# Active–passive transition depth with ohmic drop

**The statement.** A via has its mouth at depth $z=0$ and its bottom at $z=L$. The suppressor concentration is $C(z)=C_0(1-z/L)$. A wall site is active (its suppressor layer has broken down) when

$$e^{bE(z)}>k\,C(z),\qquad b>0,\; k>0,$$

where $E$ is the magnitude of the local cathodic overpotential. An ionic current density $j>0$ runs from mouth to bottom through an electrolyte of uniform conductivity $s$. The mouth is passive by a margin $P>0$ in overpotential. The active zone then reaches from the bottom up to the height $Lu$, with

$$u=-\frac{W_0\!\left(-y\,e^{-bP-y}\right)}{y},\qquad y=\frac{bjL}{s}.$$

$W_0$ is the branch of the inverse of $w\,e^{w}$ with values $w\ge -1$. The transition depth, counted from the mouth, is $L(1-u)$.

**On "falls linearly".** The profile follows from steady diffusion with a constant diffusion coefficient, no uptake on the side walls and complete uptake at the bottom. These premises give $C''=0$, $C(0)=C_0$ and $C(L)=0$. At a fractional height $h=1-z/L$ above the bottom, the concentration is $C=C_0h$.

**On the sign of the ohmic term.** In deposition, positive current passes from the solution into the metal. The solution potential falls along the current, so at depth $z$ it is lower than at the mouth by $jz/s$. The metal is taken as an equipotential, and diffusion potentials and concentration overpotentials are left out of the model. The cathodic overpotential rises with the solution potential, hence

$$E(z)=E_0-\frac{jz}{s}.$$

Two effects compete on the way down: less suppressor favours breakdown, and less overpotential opposes it.

**On the margin.** "Passive by $P$" means that the mouth would reach its threshold if $E_0$ were raised by $P$:

$$e^{b(E_0+P)}=kC_0 .$$

Define the excess $\Lambda=bE-\ln(kC)$, so that a site is active when $\Lambda>0$. Inserting the two profiles gives

$$\Lambda(h)=-bP-y(1-h)-\ln h .$$

The constants $k$ and $C_0$ have cancelled. Two dimensionless numbers remain, $bP$ and $y$. The second is the ohmic drop over the full depth, $jL/s$, measured in units of $1/b$.

**The smallest model: one free site.** The mouth has $\Lambda=-bP<0$ and is passive. The bottom has $C=0$ and is active at any finite overpotential. A model whose state depends on both $bP$ and $y$ therefore needs at least one more site. Put it on the wall at half depth, and let it take up neither suppressor nor current.

Two equal diffusion links join the site to the mouth and to the bottom. Equal fluxes through them require

$$\frac{C_0-C_1}{L/2}=\frac{C_1-0}{L/2}\quad\Rightarrow\quad C_1=\frac{C_0}{2}.$$

The ohmic link from the mouth to the site has the area-specific resistance $L/(2s)$, so $E_1=E_0-jL/(2s)$. The excess at the site is

$$\Lambda_1=\ln 2-bP-\frac{y}{2}.$$

The site is active when $P<P_1$, with the closed form

$$bP_1=\ln 2-\frac{y}{2}.$$

The links introduce no discretisation error, because the continuous profiles are linear and each link reproduces a linear profile between its ends.

**Numbers for a cobalt via.** Consider a model of a cobalt via in an electrolyte with little supporting salt. The given conditions are a depth $L$ of 50 µm, a current density $j$ of 100 A m⁻² and a margin $P$ of 20 mV. The assumed parameters are $b$ = 25 V⁻¹ and a conductivity $s$ of 0.2 S m⁻¹. The results belong to this model; no measured property of cobalt enters.

The full ohmic drop is 25 mV, so $y$ = 0.625 and $bP$ = 0.500. The three nodes then read:

| Node | $C/C_0$ | $\Lambda$ with ohmic drop | $\Lambda$ at $y=0$ |
|---|---|---|---|
| Mouth | 1 | −0.500 | −0.500 |
| Half depth | 1/2 | −0.119 | 0.193 |
| Bottom | 0 | $+\infty$ | $+\infty$ |

The ohmic drop changes the sign of the middle entry: the site is active without the drop and passive with it. Its critical margin is $P_1$ = 15.2 mV, below the given margin.

**Comparison with the general statement.** Insert $bP_1$ into the general formula:

$$u=-\frac1y\,W_0\!\left(-y\,e^{-\ln 2+y/2-y}\right)=-\frac1y\,W_0\!\left(-\frac y2\,e^{-y/2}\right)=\frac12 .$$

The last step uses $y/2<1$. This is guaranteed here, since $P_1>0$ means $y<2\ln 2<2$. The one-site model and the general formula thus place the transition at the same height when the site switches.

At the given margin, the general formula yields $u$ = 0.423, an active height of 21.1 µm and a transition depth of 28.9 µm. The half-depth site lies above the active zone, in agreement with the table. At $y=0$ the active height would be 30.3 µm, and the site would lie inside it.

**What conductivity switches the site?** Solve $\Lambda_1=0$ for $s$ at fixed $P$, $j$ and $L$:

$$s_1=\frac{bjL}{2(\ln 2-bP)},\qquad bP<\ln 2 .$$

The model gives $s_1$ = 0.324 S m⁻¹. Above this conductivity the half-depth site is active; below it the site is passive.

**From one site to the whole curve.** Move the free site to a height fraction $h$ with $0<h<1$. The links now have lengths $L(1-h)$ and $Lh$. Flux balance gives $C_1=C_0h$, and the critical margin becomes

$$bP_h=-\ln h-y(1-h).$$

This is the general statement read backwards: it gives the margin for a chosen height, whereas the Lambert function gives the height for a chosen margin. A site can switch beneath a passive mouth if $P_h>0$, that is, if $y<-\ln h/(1-h)$.

**Why there is one transition.** The second derivative $\Lambda''(h)=1/h^2$ is positive, so $\Lambda$ is convex. It tends to $+\infty$ as $h\to0$ and equals $-bP<0$ at $h=1$. By continuity it has a first zero $u$ between these ends. For $u<h<1$, convexity keeps $\Lambda$ at or below the chord from $0$ to $-bP$, which is negative there. Everything below the height $Lu$ is therefore active, and everything above it is passive.

**Why the branch is $W_0$.** At the zero,

$$\ln u=-bP-y+yu\quad\Rightarrow\quad(-yu)\,e^{-yu}=-y\,e^{-bP-y}.$$

Two real branches could solve this for $-yu$. A convex function lies on or above its tangent, so

$$-bP=\Lambda(1)\ge\Lambda'(u)(1-u).$$

Hence $\Lambda'(u)=y-1/u$ is negative and $yu<1$. The quantity $-yu$ lies between $-1$ and $0$, which selects $W_0$ for every $y>0$ and $P>0$.

The other branch belongs to a second zero of $\Lambda$ at $h>1$, where there is no via. In the numerical model it sits at $h$ = 4.03.

**When the active walls also draw current.** Let $i(z)$ be the axial current density in the solution. If passive walls draw no current, $i=j$ holds from the mouth down to the transition, and the overpotential at the transition is unchanged. Below it, cathodic current entering the active walls gives $0\le i\le j$, so

$$E(z)=E_0-\frac1s\int_0^z i\,dz'\;\ge\;E_0-\frac{jz}{s}.$$

Sites that were active remain active. With the linear suppressor profile retained, the same transition depth is therefore consistent with current uptake on the active walls. In this reading, $j$ is the axial current density in the passive section, rather than the deposition current density on the bottom face.

**How the height responds.** Differentiate $\ln u=-bP-y(1-u)$ at fixed $y$, and then at fixed $P$:

$$\frac{\partial u}{\partial(bP)}=-\frac{u}{1-yu},\qquad \frac{\partial u}{\partial y}=-\frac{u(1-u)}{1-yu}.$$

Both derivatives are negative because $yu<1$. A larger margin and a larger ohmic drop each shorten the active zone. In the numerical model, the active height shrinks at a rate of 0.718 µm per mV of added margin.

**The limit of small drop.** As $y\to0$, $W_0(x)/x\to1$ for $x\to0$ gives $u\to e^{-bP}$. The derivative with respect to $y$, taken at this point, supplies the first correction:

$$u=e^{-bP}\left[1-y\left(1-e^{-bP}\right)\right]+O(y^2).$$

For any $y>0$, the relation $u=e^{-bP-y(1-u)}$ with $0<u<1$ also gives the bounds

$$e^{-bP-y}<u<e^{-bP}.$$

In the model these bounds are 0.325 and 0.607. The lower bound is positive, so a finite ohmic drop shortens the active zone without removing it.

**The limit of vanishing margin.** Let $P\to0^+$ at fixed $y$. The formula tends to

$$u_0=-\frac{W_0(-y\,e^{-y})}{y}.$$

For $y\le1$, $W_0(-ye^{-y})=-y$ and $u_0=1$: the active zone grows to the mouth as the mouth approaches its threshold. For $y>1$, $-y$ lies outside the range of $W_0$. The condition $yu_0\le1$ then gives $u_0\le1/y<1$, and a passive band of finite width remains beneath the mouth.

The given via has $y<1$ and belongs to the first case. A via of twice the depth, 100 µm, with the same $b$, $j$ and $s$, has $y$ = 1.25 and belongs to the second. Its limiting active fraction is $u_0$ = 0.629, which leaves a passive band of 37.1 µm.

Does the active zone reach the mouth as the margin vanishes? The plot shows the active fraction $u$ against $P$ for the depths 50 µm and 100 µm and for the limit without ohmic drop, with $b$ = 25 V⁻¹, $j$ = 100 A m⁻² and $s$ = 0.2 S m⁻¹ held fixed. Towards $P=0$ the curve of the shallower via rises to 1, as does the one without ohmic drop, whereas that of the deeper via ends at 0.629.

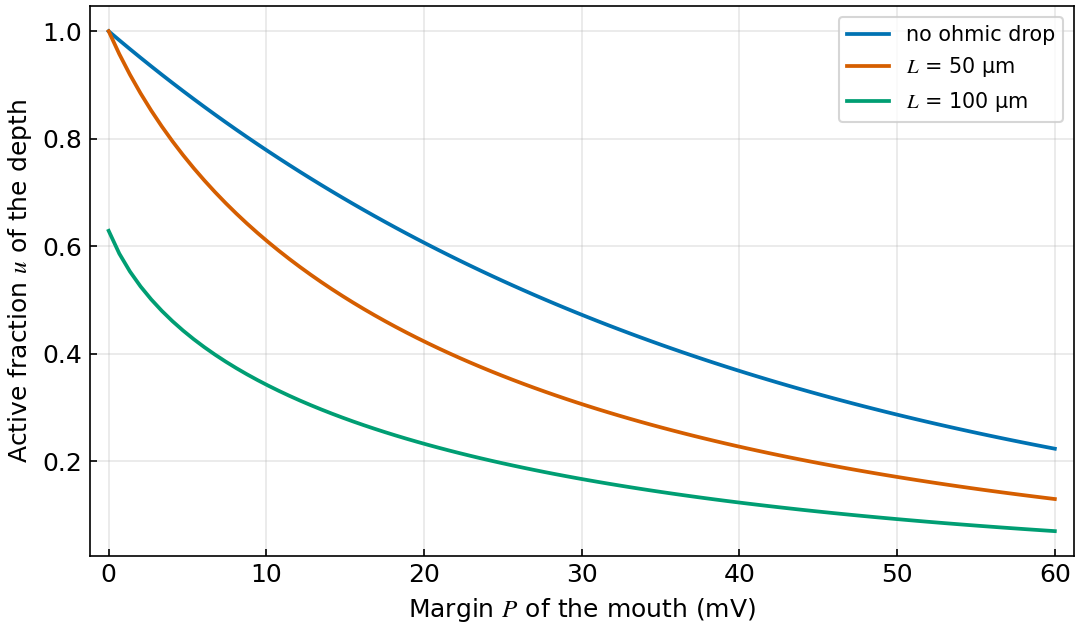

